# Resist thickness for a reflowed spherical microlens

A resist cylinder of radius $a$ and thickness $t$ melts on a flat base. Its edge stays pinned at radius $a$, and the melt settles into a spherical cap of height $h$. If the volume is conserved, the thickness to coat and the radius of curvature of the lens are

$$
t=\frac{h}{2}+\frac{h^{3}}{6a^{2}},\qquad R=\frac{a^{2}+h^{2}}{2h}.
$$

Two derivations follow. The first takes the spherical shape as a premise and adds up slices of the cap. The second starts from the forces on a liquid surface, obtains the sphere from them, and finds the volume from the work needed to fill the lens.

## Conventions and the model pixel

The thickness $t$ is that of the patterned resist immediately before it melts. The height $h$ runs from the base plane to the apex of the finished lens. Both $a$ and $R$ are positive lengths: $a$ is the radius of the circular footprint, and $R$ is the radius of the sphere to which the lens surface belongs. The edge angle $\theta$ is measured inside the resist, between the base plane and the tangent to the lens surface at the edge.

The example is an avalanche-diode pixel with a pitch of 25 µm and a lens height of 6 µm. An assumed gap of 1 µm separates the footprints of neighbouring lenses along a row. The footprint radius is then half the difference between pitch and gap, $a=$ 12 µm.

## First derivation: slices of a sphere

**Step 1: the radius of curvature.** Let $u$ be the depth below the apex, measured along the lens axis. The centre of the sphere lies on the axis at depth $R$. A point of the surface at depth $u$ and at distance $\rho$ from the axis satisfies Pythagoras' theorem,

$$
\rho^{2}+(R-u)^{2}=R^{2},
$$

which gives

$$
\rho^{2}(u)=2Ru-u^{2}.
$$

The base plane lies at depth $u=h$, and the pinned edge requires $\rho(h)=a$. Therefore

$$
a^{2}=2Rh-h^{2}
\quad\Longrightarrow\quad
R=\frac{a^{2}+h^{2}}{2h}.
$$

**Step 2: the volume of the cap.** A horizontal slice of thickness $\mathrm{d}u$ is a disc of area $\pi\rho^{2}(u)$. The sum of all slices from apex to base is

$$
V=\pi\int_{0}^{h}\left(2Ru-u^{2}\right)\mathrm{d}u
=\pi\left(Rh^{2}-\frac{h^{3}}{3}\right).
$$

Step 1 gives $Rh=(a^{2}+h^{2})/2$. Substitution removes $R$:

$$
V=\pi h\left(\frac{a^{2}+h^{2}}{2}-\frac{h^{2}}{3}\right)
=\frac{\pi h}{6}\left(3a^{2}+h^{2}\right).
$$

**Step 3: conservation of volume.** The cylinder has the volume $\pi a^{2}t$. Setting this equal to $V$ and dividing by $\pi a^{2}$ gives

$$
t=\frac{h\left(3a^{2}+h^{2}\right)}{6a^{2}}
=\frac{h}{2}+\frac{h^{3}}{6a^{2}}.
$$

A hemisphere checks the factors. With $h=a$ the formulas give $R=a$ and $t=2a/3$, so the cylinder volume is $2\pi a^{3}/3$, which is half the volume of a sphere of radius $a$.

## Second derivation: forces and filling work

This route treats the melt as a liquid at rest with surface tension $\gamma$. Let $p$ be the excess of the liquid pressure over the ambient pressure. Both $\gamma$ and $p$ are taken as uniform over the lens. The lens is taken to be symmetric about its axis and lower than a hemisphere, $h<a$, so that its surface can be written as a height $z(r)$ above the base at distance $r$ from the axis.

**Step 1: the slope from a force balance.** Consider the part of the liquid surface that lies within distance $r$ of the axis. Let $\psi$ be the angle by which the surface falls below the horizontal at its rim.

- The excess pressure pushes this part upward. A uniform pressure on a curved surface has a vertical force equal to the pressure times the projected area, here $p\,\pi r^{2}$.
- The surrounding surface pulls on the rim with the force $\gamma$ per unit length, along the tangent. Its downward component, summed over the rim, is $2\pi r\gamma\sin\psi$.

At rest the two forces are equal:

$$
p\,\pi r^{2}=2\pi r\gamma\sin\psi
\quad\Longrightarrow\quad
\sin\psi=\frac{r}{R},\qquad R\equiv\frac{2\gamma}{p}.
$$

At this point $R$ is an abbreviation for a length built from tension and pressure. Its geometric meaning follows from the next step.

**Step 2: the shape.** The slope of the profile is

$$
\frac{\mathrm{d}z}{\mathrm{d}r}=-\tan\psi=-\frac{r}{\sqrt{R^{2}-r^{2}}}.
$$

Integration with the pinned edge $z(a)=0$ gives

$$
z(r)=\sqrt{R^{2}-r^{2}}-\sqrt{R^{2}-a^{2}}.
$$

This is a sphere of radius $R$ whose centre lies at a depth $\sqrt{R^{2}-a^{2}}$ below the base plane. The height at the axis is

$$
h=z(0)=R-\sqrt{R^{2}-a^{2}}.
$$

Isolating the root and squaring gives $(R-h)^{2}=R^{2}-a^{2}$, hence

$$
R=\frac{a^{2}+h^{2}}{2h}.
$$

**Step 3: the area of the free surface.** A ring of width $\mathrm{d}r$ in the base plane lies under a strip of surface of width $\mathrm{d}r/\cos\psi$, with $\cos\psi=\sqrt{R^{2}-r^{2}}/R$. The area is

$$
A=\int_{0}^{a}\frac{2\pi rR}{\sqrt{R^{2}-r^{2}}}\,\mathrm{d}r
=2\pi R\left(R-\sqrt{R^{2}-a^{2}}\right)=2\pi Rh.
$$

With the result for $R$ this becomes

$$
A=\pi\left(a^{2}+h^{2}\right).
$$

**Step 4: the work of filling.** Imagine that the lens is filled slowly with incompressible liquid at fixed temperature, through a very small opening in the base. The edge remains at radius $a$ throughout, and the height grows from zero to $h$. At each stage the liquid is in equilibrium, so steps 1 to 3 apply with the current height $x$ in place of $h$.

When the volume grows by $\mathrm{d}V$, the supply does work against the sum of ambient and excess pressure. The part done against the ambient pressure goes into displacing the surroundings. The remaining part, $p\,\mathrm{d}V$, is stored as energy of the free surface. The pinned edge keeps the wetted base area constant, so the energy of the base interface does not change. Without friction in the slow flow,

$$
p\,\mathrm{d}V=\gamma\,\mathrm{d}A
\quad\Longrightarrow\quad
\mathrm{d}V=\frac{\gamma}{p}\,\mathrm{d}A=\frac{R}{2}\,\mathrm{d}A.
$$

The surface tension has dropped out. From step 3, $\mathrm{d}A=2\pi x\,\mathrm{d}x$, and from step 2, $R=(a^{2}+x^{2})/(2x)$. Therefore

$$
\mathrm{d}V=\frac{\pi}{2}\left(a^{2}+x^{2}\right)\mathrm{d}x.
$$

The flat surface at $x=0$ encloses no volume. Integration up to the final height gives

$$
V=\frac{\pi}{2}\int_{0}^{h}\left(a^{2}+x^{2}\right)\mathrm{d}x
=\frac{\pi}{2}\left(a^{2}h+\frac{h^{3}}{3}\right).
$$

The volume depends on the final shape and not on the way it was filled, so this value also holds for a lens made by melting a cylinder.

**Step 5: the thickness.** The melted cylinder supplies the volume $\pi a^{2}t$. Division by $\pi a^{2}$ gives

$$
t=\frac{1}{2a^{2}}\left(a^{2}h+\frac{h^{3}}{3}\right)
=\frac{h}{2}+\frac{h^{3}}{6a^{2}}.
$$

## What each route assumes

Both routes share these premises:

- The resist starts as a circular cylinder with vertical walls and a uniform thickness.
- The base under the lens is flat and rigid.
- The edge stays at radius $a$ during melting and cooling.
- The resist volume just before melting equals the volume of the finished lens.

**The first route** adds one premise: the finished surface is part of a sphere. It uses no forces, no surface tension and no equilibrium. Its slice integral needs $h<2R$. Since $2R=h+a^{2}/h$, this condition is met for every positive height, and the route does not need $h<a$.

**The second route** does not presuppose the sphere. It replaces that premise by five others:

- The melt reaches mechanical equilibrium, and its shape is kept on cooling.
- The surface tension is uniform.
- The excess pressure is uniform, which leaves out the weight of the liquid.
- The surface is symmetric about the lens axis.
- The lens is lower than a hemisphere.

The slow filling in step 4 is a means of calculation and places no condition on the actual process.

The uniform-pressure premise can be tested on the model lens. Take an assumed melt density of 1100 kg/m³, an assumed surface tension of 0.03 N/m and a gravitational acceleration of 9.81 m/s². The excess pressure $2\gamma/R$ is 4000 Pa. The weight of the liquid makes the pressure at the base larger than at the apex by $\varrho g h=$ 0.0647 Pa, where $\varrho$ is the density and $g$ the acceleration. The ratio of this difference to the excess pressure is 1.6 × 10⁻⁵.

The pinned edge also sets a condition on the base material. At the edge $\sin\theta=a/R$, and for $h<a$ the formula for $R$ turns this into

$$
\tan\frac{\theta}{2}=\frac{h}{a}.
$$

Define the receding angle as the edge angle below which the contact line moves inward, and the advancing angle as the one above which it moves outward. The final $\theta$ must lie between these two angles for the melt to rest at radius $a$.

If a fraction $\varphi$ of the cylinder volume remains in the finished lens, the volume balance becomes $\varphi\pi a^{2}t=V$. The required thickness is then

$$
t_{\varphi}=\frac{1}{\varphi}\left(\frac{h}{2}+\frac{h^{3}}{6a^{2}}\right).
$$

## Numbers for the pixel

For the model lens with $a=$ 12 µm and $h=$ 6 µm:

- The term $h/2$ contributes 3 µm.
- The term $h^{3}/(6a^{2})$ contributes 0.250 µm.
- The resist thickness is their sum, $t=$ 3.25 µm.
- The radius of curvature is $R=$ 15 µm.
- The edge angle is $\theta=$ 53.1°.

With an assumed remaining fraction $\varphi=$ 0.9, the thickness before melting rises to 3.61 µm.

The same footprint with other target heights gives:

| Height $h$ (µm) | Thickness $t$ (µm) | Radius $R$ (µm) | Edge angle $\theta$ (°) |
|---|---|---|---|
| 4 | 2.07 | 20 | 36.9 |
| 6 | 3.25 | 15 | 53.1 |
| 8 | 4.59 | 13 | 67.4 |

## From a coated thickness back to the lens

When the thickness is known and the height is wanted, the result is a cubic equation for $h$:

$$
h^{3}+3a^{2}h-6a^{2}t=0.
$$

Its left side increases with $h$, so it has one real root. Set $h=2a\sinh w$. The identity $4\sinh^{3}w+3\sinh w=\sinh 3w$ turns the cubic into $\sinh 3w=3t/a$, and hence

$$
h=2a\sinh\!\left[\frac{1}{3}\operatorname{arsinh}\frac{3t}{a}\right].
$$

This shows the effect of dropping the cubic term from the thickness formula. A film of thickness $h/2$, coated for a target of 6 µm, gives a lens of height 5.59 µm and radius of curvature 15.7 µm. The lens is lower and flatter than intended.

The two curves separate increasingly as the lens becomes taller, with the full thickness above the linear term $h/2$. Both are plotted against the lens height $h$ at a fixed footprint radius $a=$ 12 µm. The horizontal line marks the film of 3 µm, which meets the linear term at the target height of 6 µm but the full curve already at 5.59 µm.

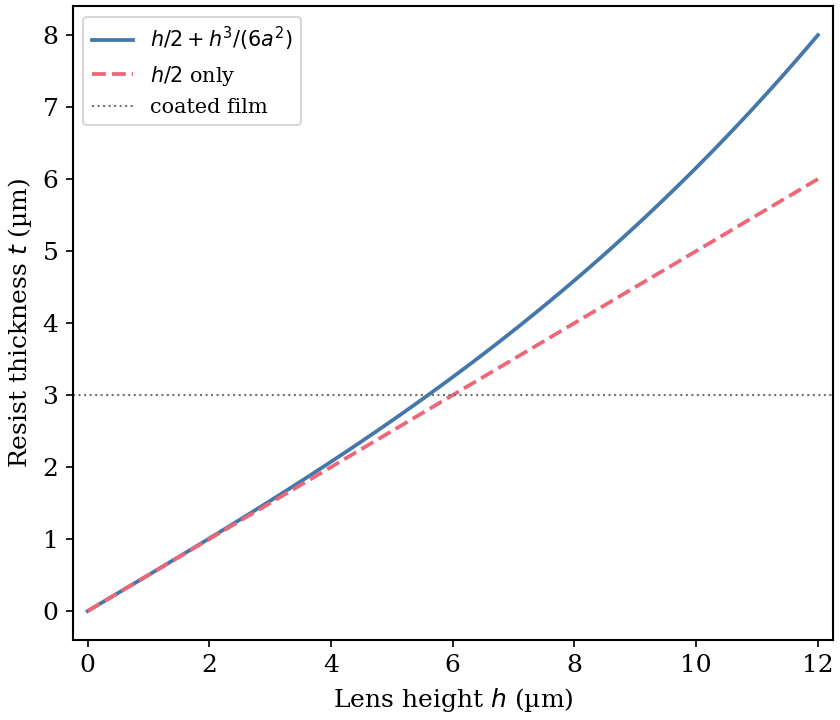

For small thickness errors at fixed $a$, differentiate $t(h)$ and $R(h)$:

$$
\frac{\mathrm{d}t}{\mathrm{d}h}=\frac{a^{2}+h^{2}}{2a^{2}},
\qquad
\frac{\mathrm{d}R}{\mathrm{d}h}=-\frac{a^{2}-h^{2}}{2h^{2}}.
$$

The inverse of the first derivative is the height gained per unit of thickness. The quotient of the second and the first is the change of radius per unit of thickness:

$$
\frac{\mathrm{d}h}{\mathrm{d}t}=\frac{2a^{2}}{a^{2}+h^{2}},
\qquad
\frac{\mathrm{d}R}{\mathrm{d}t}=-\frac{a^{2}\left(a^{2}-h^{2}\right)}{h^{2}\left(a^{2}+h^{2}\right)}.
$$

For the model lens these derivatives are 1.60 and −2.40. To first order, a film that is 0.1 µm too thick therefore raises the lens by 0.160 µm and changes its radius of curvature by −0.240 µm. The negative sign of the second change means a more strongly curved lens.